# How fast does excess resist spread under a flexible template?

## Question

In an ultraviolet imprint step I have an excess of 10 pL of uncured resist at one spot under a silicon membrane 50 µm thick. Around that spot a thin prewetted layer of the same resist fills the gap. The membrane bulges over the excess and squeezes it outward.

Balancing the bending stiffness $B$ against the viscosity $\mu$, I find that a volume $V$ spreads to a radius $R\sim(BV^3t/\mu)^{1/12}$, with a height of order $V/R^2$. The thickness of the prewetted layer appears nowhere in this estimate. Can it be dropped? How do I get the prefactor, and is there an independent way to check it?

## Answer

The layer thickness $h_0$ cannot be dropped: it multiplies your one-twelfth law by a weak power. If the central height $H$ of the bulge above the layer is much larger than $h_0$, then once the initial radius has been forgotten,

$$R=C\left(\frac{BV^3t}{\mu}\right)^{1/12}\left(\frac{h_0}{H}\right)^{1/24},\qquad H=\frac{3V}{\pi R^2},\tag{1}$$

with $C$ = 1.42. Since $H$ falls as the bulge spreads, the last factor grows with time. At fixed $h_0$ the resulting time laws are $R\propto t^{1/11}$ and $H\propto t^{-2/11}$.

The first derivation below matches a local solution at the rim to the interior. The second balances bending energy against dissipation.

### Model and conventions

The substrate is rigid and flat. The gap $h(r,t)$ is axisymmetric and tends to $h_0$ at large $r$. It is filled with an incompressible Newtonian liquid that does not slip on either wall. The template is an unbounded thin (Kirchhoff) plate of thickness $d$, free of tension and external load. Inertia, gravity, capillarity and surface forces are left out.

Let $p$ be the pressure above ambient and $q$ the outward flux per unit circumference. For small slopes, plate theory and lubrication theory give

$$p=B\nabla^4h,\qquad q=-\frac{h^3}{12\mu}\,\partial_rp,\qquad \partial_th+\frac1r\,\partial_r(rq)=0.\tag{2}$$

Write $w=h-h_0$ for the excess thickness. The volume $V=2\pi\int w\,r\,dr$ is conserved, $H=w(0,t)$, and $\varepsilon=h_0/H$.

Replacing $h$ by $H$ and each gradient by $1/R$ in (2) gives $H/t\sim BH^4/(\mu R^6)$. With $V\sim HR^2$ this becomes $R^{12}\sim BV^3t/\mu$, which is your estimate. It leaves open a factor that depends on $\varepsilon$.

### Route 1: matching a travelling rim to a static interior

For $\varepsilon\ll1$, divide the film into an interior at uniform pressure and a rim of width $\ell\ll R$ and thickness of order $h_0$. The consistency of this division is checked at the end.

**Interior.** At uniform $p$, the solutions of $B\nabla^4w=p$ that are regular at the origin are $pr^4/(64B)+c_0+c_2r^2$. On the scale of the bulge, both the height and the slope vanish at $r=R$. These two conditions and the volume give

$$w=H\left(1-\frac{r^2}{R^2}\right)^2,\qquad H=\frac{3V}{\pi R^2},\qquad p=\frac{64BH}{R^4}.\tag{3}$$

The interior reaches the rim with curvature

$$\kappa=\partial_r^2w\big|_{r=R}=\frac{8H}{R^2}=\frac{24V}{\pi R^4}.\tag{4}$$

**Rim.** Treat the rim as a straight front moving steadily at speed $U=\dot R$, and put $x=r-R(t)$. The continuity equation integrates once to $q=U(h-h_0)$, the constant being fixed by the undisturbed layer ahead. Hence

$$U(h-h_0)=-\frac{B}{12\mu}\,h^3\,\partial_x^5h.$$

The substitution

$$h=h_0f(\xi),\qquad \xi=\frac{x}{\ell},\qquad \ell=\left(\frac{Bh_0^3}{12\mu U}\right)^{1/5}$$

removes all parameters:

$$f^3f^{(5)}=1-f.\tag{5}$$

Ahead of the front, $f-1$ is a sum of terms $e^{s\xi}$ with $s^5=-1$. Three roots, $s=-1$ and $s=e^{\pm3\pi i/5}$, give decay, so the solutions that tend to 1 have three free constants. One of these is a shift of the origin.

Behind the front, the solution must join a region of finite curvature. This requires $f'''\to0$ and $f''''\to0$ as $\xi\to-\infty$, which uses up the other two constants. The limiting curvature

$$A=f''(-\infty)$$

is therefore a pure number. Integrating (5) five times turns it into an integral equation, and solving that on a grid by Newton's method gives $A$ = 1.35. The profile dips below $f=1$ ahead of the bulge and then approaches 1 in a damped oscillation.

**Matching.** The two curvatures must agree, so $\kappa=Ah_0/\ell^2$. Inserting the definition of $\ell$ and solving for the speed gives

$$\dot R=\frac{B\,h_0^{1/2}\,\kappa^{5/2}}{12\mu K},\tag{6}$$

where $K=K_1=A^{5/2}$, which equals 2.12. With (4), the right side is proportional to $R^{-10}$. Integration from an initial radius $R_0$ yields

$$R^{11}=R_0^{11}+\frac{1056\sqrt6}{\pi^{5/2}K}\,\frac{B\,V^{5/2}h_0^{1/2}\,t}{\mu}.\tag{7}$$

For $R^{11}\gg R_0^{11}$, drop $R_0$ and multiply by $R$. Equation (3) gives $Rh_0^{1/2}=\left(\frac{3V\varepsilon}{\pi}\right)^{1/2}$, and so

$$R^{12}=\frac{3168\sqrt2}{\pi^3K}\,\frac{BV^3t}{\mu}\,\varepsilon^{1/2}.\tag{8}$$

The twelfth root of (8) is (1), with $C^{12}$ equal to the numerical factor in (8) at $K=K_1$.

**Consistency.** The matching condition gives

$$\frac{\ell}{R}=\left(\frac{A\varepsilon}{8}\right)^{1/2}.\tag{9}$$

The rim is therefore narrow, and it moves through its own width in a time short compared with $R/U$. This justifies treating it as straight and steady. Its slope $h_0/\ell$ is smaller than $H/R$ by a factor of order $\varepsilon^{1/2}$, as the edge conditions in (3) require.

The interior's third and fourth derivatives, expressed in rim units, are of order $\varepsilon^{1/2}$ and $\varepsilon$, as the conditions on $f$ require. Finally, the viscous pressure drop across the interior is of order $\mu UR/H^2$. Relative to $p$ this is of order $\varepsilon^3(R/\ell)^5\sim\varepsilon^{1/2}$, so the interior pressure is uniform at leading order.

### Route 2: bending energy against dissipation

This route uses neither the rim equation nor matching. With $dS=2\pi r\,dr$, the bending energy and the rate of viscous dissipation are

$$E=\frac B2\int(\nabla^2w)^2\,dS,\qquad D=\int\frac{12\mu q^2}{h^3}\,dS.$$

The Gaussian-curvature term of the plate energy integrates to zero because the plate is flat far away.

Continuity and integration by parts give $\dot E=\int q\,\partial_rp\,dS$. Minimising $\dot E+D/2$ over $q$ then returns the flux law in (2), which is Rayleigh's principle of least dissipation. I apply this principle to a family of shapes with the single parameter $R$.

**Shape and energy.** For each $R$, choose the shape of least bending energy that holds the volume $V$ and joins the flat layer with zero slope at $r=R$. For any shape with these edge conditions, Green's identity gives $\int\nabla^2w\,dS=0$ and $\frac14\int r^2\nabla^2w\,dS=V$. The Cauchy–Schwarz inequality on the disc then gives

$$V^2=\left[\frac14\int\left(r^2-\frac{R^2}{2}\right)\nabla^2w\,dS\right]^2\le\frac{\pi R^6}{192}\int(\nabla^2w)^2\,dS.$$

Equality holds when $\nabla^2w\propto r^2-R^2/2$. This selects $w=H(1-r^2/R^2)^2$ with $H=\frac{3V}{\pi R^2}$, and the energy is

$$E(R)=\frac{96BV^2}{\pi R^6}.\tag{10}$$

**Flux and dissipation.** The shape is $R^{-2}$ times a function of $r/R$, so $\partial_tw=-(\dot R/R)(2w+r\,\partial_rw)$. Continuity is then satisfied by $q=wr\dot R/R$. Substituting this in $D$, with $u=1-r^2/R^2$, gives

$$D=\frac{8\pi^2\mu R^4\dot R^2}{V}\,J(\varepsilon),\qquad J(\varepsilon)=\frac12\int_0^1\frac{(1-u)\,u^4}{(\varepsilon+u^2)^3}\,du.$$

The integral is elementary:

$$J=\frac{3}{16\sqrt\varepsilon}\arctan\frac1{\sqrt\varepsilon}-\frac14\ln\left(1+\frac1\varepsilon\right)+\frac{1}{16(1+\varepsilon)}.\tag{11}$$

**Equation of motion.** Minimising $E'(R)\dot R+D/2$ over $\dot R$ gives $D=-E'(R)\dot R$. Since $E'=-576BV^2/(\pi R^7)$,

$$R^{11}\dot R=\frac{72\,BV^3}{\pi^3\mu\,J(\varepsilon)},\qquad \varepsilon=\frac{\pi h_0R^2}{3V}.\tag{12}$$

A constant $J$ would give a pure $t^{1/12}$ law. At $\varepsilon=0$, however, the integrand of $J$ behaves as $u^{-2}$ near the edge and the integral diverges, so a bulge of this shape cannot advance without the layer. For small positive $\varepsilon$ the divergence is cut off at $u\sim\varepsilon^{1/2}$, and (11) gives

$$J\simeq\frac{3\pi}{32}\,\varepsilon^{-1/2}.$$

Equation (12) then becomes

$$R^{10}\dot R=\frac{256\sqrt3}{\pi^{7/2}}\,\frac{B\,V^{5/2}h_0^{1/2}}{\mu}.$$

Integration gives (7), and hence (8), with

$$K=K_2=\frac{3\sqrt2\,\pi}{8}.$$

Numerically, $K_2$ = 1.67 and the prefactor in (1) becomes 1.45. The two routes agree on all the exponents. Because $R\propto K^{-1/11}$, their radii at a given time differ by 2.2 %.

### What each route assumes

**Both routes** rest on the model (2), and both need $\varepsilon\ll1$ and $R^{11}\gg R_0^{11}$ to reach (1). Linear thin-plate theory requires $H\ll d$, and it requires the shortest lateral scale, the rim width, to satisfy $\ell\gg d$.

Both also take the liquid to remain continuous. This premise matters at the rim: $f'''$ vanishes at both ends, so the rim pressure $Bh_0f''''/\ell^4$ integrates to zero and lies below ambient over part of the rim.

**Route 1** assumes a separation of scales, and it assumes that the rim settles onto the steady wave computed from (5). It imposes no shape. It yields the prefactor at leading order in small $\varepsilon$ and says nothing about higher orders.

**Route 2** assumes that the bulge keeps the least-energy shape and that the layer outside $R$ stays undisturbed. It needs no separation of scales to reach (12). Its prefactor belongs to the chosen family of shapes, whose rim is the parabola $h_0+\kappa x^2/2$ with no dip.

The rim shape accounts for the whole difference between $K_1$ and $K_2$. By (4) and (10), the energy released per unit area swept is $-E'/(2\pi R)=B\kappa^2/2$. Equating it to the dissipation per unit area swept by a rim $h_0f(x/\ell)$, with $\kappa=Ah_0/\ell^2$, gives (6) with

$$K=2\sqrt A\int_{-\infty}^{\infty}\frac{(f-1)^2}{f^3}\,d\xi.$$

For the parabola $f=1+A\xi^2/2$ at $\xi<0$, continued by $f=1$ at $\xi>0$, this is $K_2$. For the solution of (5), the integrand equals $(1-f)f^{(5)}$, which is the derivative of

$$(1-f)f''''+f'f'''-\tfrac12(f'')^2.$$

Behind the front $f^{(5)}$ falls off as $\xi^{-4}$, so the first two terms vanish there, and all three vanish ahead. The integral is thus $A^2/2$, and the energy balance returns $K=A^{5/2}=K_1$.

### Numbers for your membrane

I assume a (111)-oriented membrane, for which thin-plate bending is isotropic. Its stiffness is $B=Md^3/12$, where $M$ is half the biaxial modulus plus the in-plane shear modulus:

$$M=\frac{3C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}}+\frac{3C_{44}(C_{11}-C_{12})}{2(C_{11}-C_{12}+C_{44})}.$$

The compiled values for silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $M$ = 181 GPa and $B$ = 0.00189 N m.

For a model resist I assume $\mu$ = 0.01 Pa s and $h_0$ = 10 nm, and I set $R_0=0$. The columns for $H$, $\varepsilon$ and $\ell/d$ follow route 1. The last column integrates (12) with the full $J$ of (11).

| $t$ (s) | $R$ from (7), $K_1$ (µm) | $H$ (nm) | $\varepsilon$ | $\ell/d$ | $R$ from (7), $K_2$ (µm) | $R$ from (12) (µm) |
|---|---|---|---|---|---|---|
| 0.01 | 237 | 170 | 0.059 | 0.47 | 242 | 271 |
| 0.1 | 292 | 112 | 0.089 | 0.72 | 299 | 343 |
| 1 | 360 | 73.7 | 0.14 | 1.1 | 368 | 436 |

Within route 2, keeping the full $J$ raises the radius by 12 % in the first row and by 19 % in the last. At these values of $\varepsilon$, the finite layer thickness therefore shifts the radius by more than the choice between $K_1$ and $K_2$ does.

Compared with the two $t^{1/11}$ laws from (7), which run as parallel lines only 2.2 % apart on logarithmic axes, the radius from (12) with the full $J$ lies higher and pulls away as $\varepsilon$ grows with time. All three curves of $R(t)$ are thin-plate results for $V$ = 10 pL, $d$ = 50 µm, $h_0$ = 10 nm, $\mu$ = 0.01 Pa s and $R_0=0$.

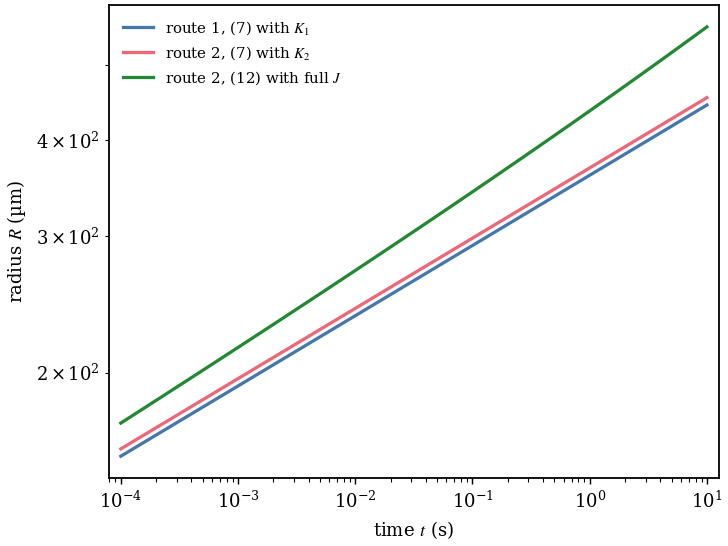

The thin-plate premise can be checked with (3) and (9), which give

$$\frac{\ell}{d}=\Lambda\varepsilon,\qquad \Lambda=\left(\frac{3AV}{8\pi h_0d^2}\right)^{1/2}.$$

The conditions $\ell\gg d$ and $\varepsilon\ll1$ hold together in the window $1/\Lambda\ll\varepsilon\ll1$. Here $\Lambda$ = 8.0, and $\ell/d$ stays below 2 throughout the table. The condition $\ell\gg d$ is thus not met in these rows, and the entries are results of the thin-plate model with the assumed resist. A wide window for (1) requires $V\gg h_0d^2$ by a margin large enough that $\Lambda$, which grows as $V^{1/2}/(h_0^{1/2}d)$, leaves room for both inequalities.